Dear colleague,

In the model set out below, grading the donors of your 6.5 kV 4H-SiC drift layer lowers its resistance by 25 percent relative to a uniform layer whose field just reaches zero at the back contact, and no donor profile does better. I put the calculation to you as a problem, with the data and premises first and the solution after them.

## The problem

An n-type drift layer fills $0<x<W$, between a blocking junction at $x=0$ and a heavily doped n-type contact at $x=W$. You are free to choose the thickness $W$ and the donor density $N(x)$. The data are these.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Potential drop to be blocked | $V$ | 6.5 kV | given |
| On-state current density | $J$ | 100 A/cm² | given |
| Relative permittivity along $x$ | $\varepsilon_r$ | 10 | assumed |
| Field cap | $E_c$ | 2.5 MV/cm | assumed |
| Electron mobility along $x$ | $\mu$ | 800 cm²/(V s) | assumed |
| Band gap of 4H-SiC | $E_g$ | 3.26 eV | compiled value (Deguchi 2016, temperature not stated) |

The elementary charge is $q$ = 1.60 × 10⁻¹⁹ C, and the permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$ = 8.85 × 10⁻¹³ F/cm. The three assumed values are round parameters of a model layer. Every thickness, density and resistance that I derive from them belongs to that model and is not a measured property of 4H-SiC.

I ask you to grant four premises.

1. All quantities depend on $x$ alone. The donors are fully ionised, and $N(x)$ is positive, piecewise continuous for $0\le x<W$, and has a finite integral over the layer.
2. In the blocking state the depletion approximation holds, and $V$ is the whole potential drop across the layer. The regions on either side take no voltage and add no resistance. The contact can carry the sheet charge that terminates a nonzero field at $x=W$, a case I call punch-through.
3. The magnitude of the field may not exceed $E_c$, which is the same for every profile and thickness.
4. In the on state the whole layer is neutral and ohmic. Electrons of density $N(x)$ carry the current, with a mobility $\mu$ that depends on neither doping nor field.

The resistance $R$ is the specific resistance of the layer, that is, resistance times area. Your tasks are the following.

**(a)** Find the profile and thickness of least $R$. Evaluate them, together with $R$ and the on-state voltage drop.

**(b)** Compare the result with the uniform non-punch-through layer and with the best uniform layer.

**(c)** Find the best profile whose field at the contact is $fE_c$, and evaluate it for $f$ = 0.25.

**(d)** Find the best stack of $n$ uniform sublayers. How many bring $R$ within 3 percent of the minimum?

**(e)** Follow the layer of (a) to lower voltages. Then find its blocking voltage and resistance if all its donor densities are 10 percent too high or too low.

**(f)** Find how the optimum changes if the cap is 10 percent lower, or if a built-in drop of at most $E_g/q$ has to be added to $V$.

## The solution

### (a) The profile of least resistance

Let $E(x)\ge0$ be the magnitude of the field in the blocking state. The field points toward the junction, so Gauss's law in the depleted material and the definition of the potential drop read

$$\frac{dE}{dx}=-\frac{qN(x)}{\varepsilon},\qquad V=\int_0^W E\,dx. \tag{1}$$

The field is largest at the junction, and premise 3 reduces to $E(0)\le E_c$. In the on state the slices of the layer are in series, each with conductivity $q\mu N$, so

$$R=\int_0^W\frac{dx}{q\mu N(x)}. \tag{2}$$

If a part next to the contact stays neutral at the voltage $V$, it adds resistance and holds no voltage. Removing that part lowers $R$ and leaves the field unchanged. In seeking the minimum I can therefore restrict myself to layers that are fully depleted at $V$.

In such a layer $E$ falls strictly from $E_0\le E_c$ at the junction to $E_W\ge0$ at the contact, so it can replace $x$ as the variable of integration. I define the thickness used per unit drop of field,

$$u(E)=-\frac{dx}{dE}=\frac{\varepsilon}{qN},$$

which has the unit cm²/V. With $dx=-u\,dE$ and $1/(qN)=u/\varepsilon$, the thickness, voltage and resistance become

$$W=\int_{E_W}^{E_0}u\,dE,\qquad V=\int_{E_W}^{E_0}E\,u\,dE,\qquad \varepsilon\mu R=\int_{E_W}^{E_0}u^2\,dE. \tag{3}$$

The voltage is linear in $u$ and the resistance is quadratic, so the minimum follows from completing a square. Put

$$S=\int_{E_W}^{E_0}E^2\,dE=\frac{E_0^3-E_W^3}{3}.$$

By (3), the integral of $(u-VE/S)^2$ over the same range equals $\varepsilon\mu R-2V^2/S+V^2/S$. Rearranged, this is

$$\varepsilon\mu R=\frac{V^2}{S}+\int_{E_W}^{E_0}\left(u-\frac{VE}{S}\right)^2dE. \tag{4}$$

Equation (4) holds for every fully depleted profile that blocks $V$. Its last term cannot be negative, and it vanishes for $u=VE/S$. Its first term is least when $S$ is greatest, which requires $E_0=E_c$ and $E_W=0$ and gives $S=E_c^3/3$. Both conditions can be met together, so the global minimum is

$$R_{\rm opt}=\frac{3V^2}{\varepsilon\mu E_c^3},\qquad\text{reached for}\quad u=\frac{3VE}{E_c^3}. \tag{5}$$

To return to the position, I integrate $u$ from the local field up to the cap:

$$x=\int_E^{E_c}\frac{3VE'}{E_c^3}\,dE'=\frac{3V}{2E_c}\left(1-\frac{E^2}{E_c^2}\right).$$

Setting $E=0$ gives the thickness, and solving for $E$ gives the field:

$$W_{\rm opt}=\frac{3V}{2E_c},\qquad E(x)=E_c\sqrt{1-\frac{x}{W_{\rm opt}}}. \tag{6}$$

The donor density is $\varepsilon/(qu)$, that is,

$$N(x)=\frac{N_0}{\sqrt{1-x/W_{\rm opt}}},\qquad N_0=\frac{\varepsilon E_c^2}{3qV}. \tag{7}$$

For the numbers I use volts and centimetres, with F·V = C and s/F = Ω. For $V$ = 6500 V and $E_c$ = 2.50 × 10⁶ V/cm, the thickness is

$W_{\rm opt}=\tfrac{3}{2}(V/E_c)$ = 0.00390 cm = 39 µm.

The density at the junction is

$N_0=\varepsilon E_c^2/(3qV)$ = 1.77 × 10¹⁵ cm⁻³.

The denominator of (5) is

$\varepsilon\mu E_c^3$ = (8.85 × 10⁻¹³ F/cm) × (800 cm²/(V s)) × (1.56 × 10¹⁹ V³/cm³) = 1.11 × 10¹⁰ V²/(Ω cm²),

and the least resistance follows as

$R_{\rm opt}=\frac{3}{\varepsilon\mu E_c^3}V^2$ = **11.5 mΩ cm²**.

At 100 A/cm² the layer drops $JR_{\rm opt}$ = 1.15 V and dissipates $J^2R_{\rm opt}$ = 115 W/cm². Equations (6) and (7) give you the following points of the profile.

| $x/W_{\rm opt}$ | $x$ (µm) | $N$ (cm⁻³) | $E$ (MV/cm) |
|---|---|---|---|
| 0 | 0 | 1.77 × 10¹⁵ | 2.50 |
| 1/4 | 9.75 | 2.05 × 10¹⁵ | 2.17 |
| 1/2 | 19.5 | 2.50 × 10¹⁵ | 1.77 |
| 3/4 | 29.2 | 3.54 × 10¹⁵ | 1.25 |
| 0.9375 | 36.6 | 7.09 × 10¹⁵ | 0.625 |

The density diverges at the contact, but its integral is finite, as premise 1 demands. The number of donors per area is $2N_0W_{\rm opt}=\varepsilon E_c/q$ = 1.38 × 10¹³ cm⁻².

You can read the condition $u\propto E$ as a rule for sharing. A slice $dx$ holds the voltage $E\,dx$ and adds the resistance $u\,dx/(\varepsilon\mu)$, so in the optimum each slice takes the same fraction of the resistance as of the blocking voltage. For the half of the layer next to the junction this fraction is $1-2^{-3/2}$, or 64.6 percent.

### (b) The uniform layers

For constant $N$ the field falls linearly. Let it run from $E_c$ to $fE_c$, with $0\le f<1$. Equation (1) gives $V=(1+f)E_cW/2$ and $qNW=\varepsilon(1-f)E_c$, and (2) gives $R=W/(q\mu N)$. Hence

$$W=\frac{2V}{(1+f)E_c},\qquad N=\frac{(1-f^2)\,\varepsilon E_c^2}{2qV},\qquad R=\frac{4V^2}{(1-f)(1+f)^2\,\varepsilon\mu E_c^3}. \tag{8}$$

A junction field below the cap would take the place of $E_c$ in (8) and raise $R$ at any fixed $f$, so I leave the junction at the cap.

The non-punch-through layer has $f=0$ and $R=4V^2/(\varepsilon\mu E_c^3)$. The graded layer has 3/4 of this resistance and 3/4 of this thickness, with the same number of donors per area. Its density starts at 2/3 of the uniform value and passes that value at $x=5W_{\rm opt}/9$.

The best uniform layer maximises $(1-f)(1+f)^2$. The derivative of this product is $(1+f)(1-3f)$, which changes from positive to negative at $f=1/3$. There $W=W_{\rm opt}$, $N=4N_0/3$ and $R=\tfrac{9}{8}R_{\rm opt}$.

| Layer | $W$ (µm) | $N$ at the junction (cm⁻³) | $R$ (mΩ cm²) | $JR$ (V) |
|---|---|---|---|---|
| Uniform, $f=0$ | 52 | 2.66 × 10¹⁵ | 15.3 | 1.53 |
| Uniform, $f=1/3$ | 39 | 2.36 × 10¹⁵ | 12.9 | 1.29 |
| Optimum graded | 39 | 1.77 × 10¹⁵ | 11.5 | 1.15 |

The gain you should expect thus depends on your reference. The graded layer lies 25 percent below the non-punch-through layer and 11.1 percent below the best uniform one. Of the full saving, 5/8 is already obtained by punch-through with uniform doping.

### (c) A profile without the divergence

The density in (7) diverges because $u$ goes to zero with the field. If I prescribe $E_W=fE_c$ with $0<f<1$, equation (4) still applies. The best choice is again $E_0=E_c$ and $u=VE/S$, now with $S=(1-f^3)E_c^3/3$. The position follows from $x=V(E_c^2-E^2)/(2S)$, and the thickness and resistance are

$$W_f=W_{\rm opt}\,\frac{1-f^2}{1-f^3},\qquad R_f=\frac{R_{\rm opt}}{1-f^3}. \tag{9}$$

The corresponding density is

$$N_f(x)=\frac{(1-f^3)\,N_0}{\sqrt{1-(1-f^2)\,x/W_f}}, \tag{10}$$

which rises by the finite factor $1/f$ from junction to contact.

For $f$ = 0.25 the density runs from 1.74 × 10¹⁵ cm⁻³ to 6.97 × 10¹⁵ cm⁻³ over 37.1 µm. The resistance is 11.6 mΩ cm², which is 1.6 percent above the minimum. The penalty begins at third order in $f$ because the omitted range of field, from 0 to $fE_c$, enters $S$ with the weight $E^2$.

### (d) A stack of uniform sublayers

Number the sublayers $k=1,\dots,n$ from the junction. Sublayer $k$ has thickness $t_k$, density $N_k$ and a constant $u_k=\varepsilon/(qN_k)$. The field falls across it by $\Delta_k=t_k/u_k$ and has the mean value $m_k$. The integrals (3) become sums:

$$V=\sum_k m_ku_k\Delta_k,\qquad \varepsilon\mu R=\sum_k u_k^2\Delta_k.$$

Completing the square as in (4), with $S_n=\sum_k m_k^2\Delta_k$, gives

$$\varepsilon\mu R=\frac{V^2}{S_n}+\sum_k\left(u_k-\frac{Vm_k}{S_n}\right)^2\Delta_k. \tag{11}$$

The best densities therefore have $u_k=Vm_k/S_n$, and it remains to make $S_n$ as large as possible. The integral of $E^2$ over the field range of one sublayer is $m_k^2\Delta_k+\Delta_k^3/12$. Summing over the sublayers, I obtain

$$S_n=\frac{E_0^3}{3}-\frac{1}{3}\left[E_W^3+2\sum_k\left(\frac{\Delta_k}{2}\right)^3\right].$$

The bracket is a sum of $2n+1$ cubes, in which $E_W$ appears once and each $\Delta_k/2$ twice. These $2n+1$ non-negative numbers add up to $E_0$. Since the cube is convex for non-negative arguments, Jensen's inequality makes the bracket least when they are all equal. The resulting $S_n$ is proportional to $E_0^3$ and is greatest for $E_0=E_c$, so that

$$\Delta_k=\Delta=\frac{2E_c}{2n+1},\qquad E_W=\frac{\Delta}{2},\qquad S_n=\frac{E_c^3}{3}\left[1-\frac{1}{(2n+1)^2}\right].$$

By (11) the least resistance of $n$ sublayers is

$$R_n=R_{\rm opt}\left[1+\frac{1}{4n(n+1)}\right]. \tag{12}$$

The mean fields are $m_k=(n+1-k)\Delta$. Inserting them in $t_k=u_k\Delta$ and $N_k=\varepsilon/(qu_k)$ gives you the recipe

$$t_k=\frac{2(n+1-k)}{n(n+1)}\,W_{\rm opt},\qquad N_k=\frac{2n(n+1)}{(2n+1)(n+1-k)}\,N_0. \tag{13}$$

The thicknesses add up to $W_{\rm opt}$ for every $n$, and all sublayers of a stack contain the same number of donors per area, $\varepsilon\Delta/q$. For $n=1$ you recover the best uniform layer of (b), and for $n\to\infty$ the resistance tends to $R_{\rm opt}$.

| $n$ | $t_k$ (µm) | $N_k$ (cm⁻³) | $R_n$ (mΩ cm²) | Excess over $R_{\rm opt}$ (percent) |
|---|---|---|---|---|
| 1 | 39 | 2.36 × 10¹⁵ | 12.9 | 12.5 |
| 2 | 26; 13 | 2.13 × 10¹⁵; 4.25 × 10¹⁵ | 11.9 | 4.17 |
| 3 | 19.5; 13; 6.50 | 2.02 × 10¹⁵; 3.04 × 10¹⁵; 6.07 × 10¹⁵ | 11.7 | 2.08 |

Two sublayers miss the target of 3 percent, and **three sublayers** meet it.

Every step of the best stacks crosses the graded profile, and the steps become thinner and higher toward the contact, where that profile diverges. The figure shows you the densities (13) for one, two and three sublayers together with the optimum (7), all for $V$ = 6.5 kV and $E_c$ = 2.5 MV/cm. The four layers share the thickness $W_{\rm opt}$ = 39 µm, and the curves stop just short of the contact.

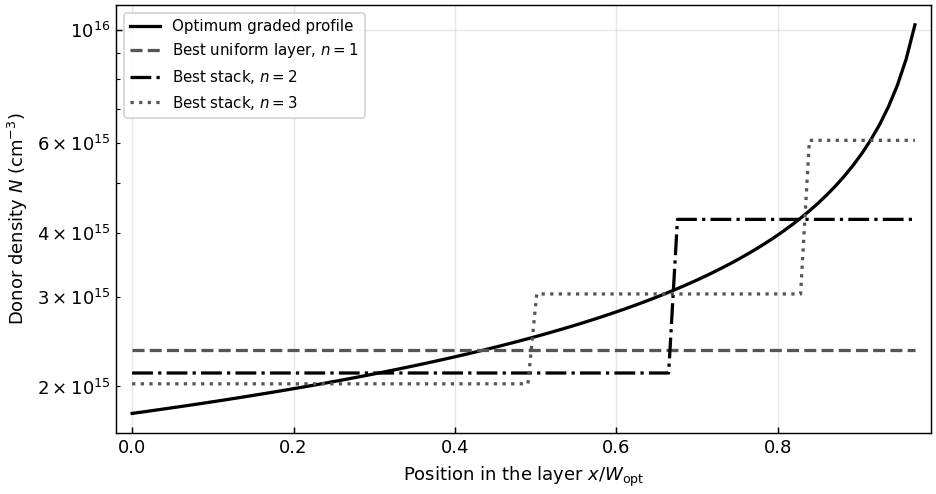

You can check the three-layer stack directly with (1). Starting from 2.5 MV/cm, the field falls to 1.79, 1.07 and 0.357 MV/cm at the far ends of the successive sublayers. The three trapezoids under the field hold 4.18, 1.86 and 0.46 kV, which add up to the required 6.5 kV.

### (e) Lower voltages and a doping error

Take the profile (7) at a potential drop $U\le V$, with the depletion edge at $x=w$, and write $s=\sqrt{1-w/W_{\rm opt}}$. Integrating Gauss's law from the edge, where the field vanishes, gives

$$E(x)=E_c\left(\sqrt{1-x/W_{\rm opt}}-s\right),\qquad 0\le x\le w.$$

The integral of this field up to $w=(1-s^2)W_{\rm opt}$ is $E_cW_{\rm opt}\left[\tfrac{2}{3}(1-s^3)-s(1-s^2)\right]$. With $W_{\rm opt}$ from (6), the junction field and the drop become

$$E(0)=(1-s)E_c,\qquad U=\frac{V}{2}(1-s)^2(2+s). \tag{14}$$

Both increase as the edge advances, so the layer stays below the cap for $U<V$ and reaches it at the moment of full depletion.

Moving the edge by $dw$ uncovers the charge $qN(w)\,dw$ per area and raises $U$ by $qN(w)\,w\,dw/\varepsilon$. The differential capacitance per area is therefore $\varepsilon/w$, and (14) gives you the capacitance–voltage curve of the profile. Half of the thickness is depleted at $U$ = 755 V, where the capacitance is 454 pF/cm².

Now multiply the density (7) by a constant $g$ and keep the thickness. By (2) the resistance becomes $R_{\rm opt}/g$, and both expressions in (14) acquire the factor $g$. I write $V_g$ for the drop at which the junction field reaches the cap.

For $g\ge1$ the cap is reached at $1-s=1/g$, before or at full depletion. For $g\le1$ the layer is fully depleted at the drop $gV$, with the junction field $gE_c$. Further voltage then adds a uniform field, which can grow to $(1-g)E_c$ and contributes $(1-g)E_cW_{\rm opt}$. The two cases give

$$V_g=\frac{3g-1}{2g^2}\,V\quad(g\ge1),\qquad V_g=\frac{3-g}{2}\,V\quad(g\le1). \tag{15}$$

With 10 percent too many donors, your layer has $R$ = 10.4 mΩ cm² but blocks 6.18 kV and misses the specification. With 10 percent too few, it blocks 6.83 kV and has $R$ = 12.7 mΩ cm².

To judge either layer against the optimum for the voltage it does block, I divide its resistance by $R_{\rm opt}(V_g/V)^2$. The quotient is $4g^3/(3g-1)^2$ for $g\ge1$ and $4/[g(3-g)^2]$ for $g\le1$. Both branches expand as $1+\tfrac{3}{4}(g-1)^2$ to second order about $g=1$. In the two cases above the quotient exceeds unity by 0.64 and 0.78 percent, respectively. To first order, then, a common doping error moves the layer along the curve of least resistance against voltage.

### (f) Dependence on the inputs

Equations (5) to (7) give $R_{\rm opt}\propto V^2E_c^{-3}$, $W_{\rm opt}\propto VE_c^{-1}$ and $N_0\propto E_c^2V^{-1}$. The mobility enters the resistance and drops out of the profile. If you lower the assumed cap by 10 percent, to 2.25 MV/cm, the optimum has a thickness of 43.3 µm, a junction density of 1.43 × 10¹⁵ cm⁻³ and a resistance of 15.7 mΩ cm². This is a rise in resistance of 37.2 percent.

If your 6.5 kV is the applied reverse bias, the built-in drop must be added to it to give the drop of premise 2. Under the stated bound this addition is at most $E_g/q$ = 3.26 V. The optimum thickness then grows by at most the factor $1+E_g/(qV)$, or by 0.050 percent. The least resistance grows by at most the square of that factor, or by 0.10 percent.

The ratios between the designs contain none of $V$, $\varepsilon$, $\mu$ and $E_c$. For any layer of yours that obeys premises 1 to 4, the non-punch-through design, the best uniform design, the best two-layer stack and the best three-layer stack have 1.333, 1.125, 1.042 and 1.021 times the least resistance $R_{\rm opt}$ of (5).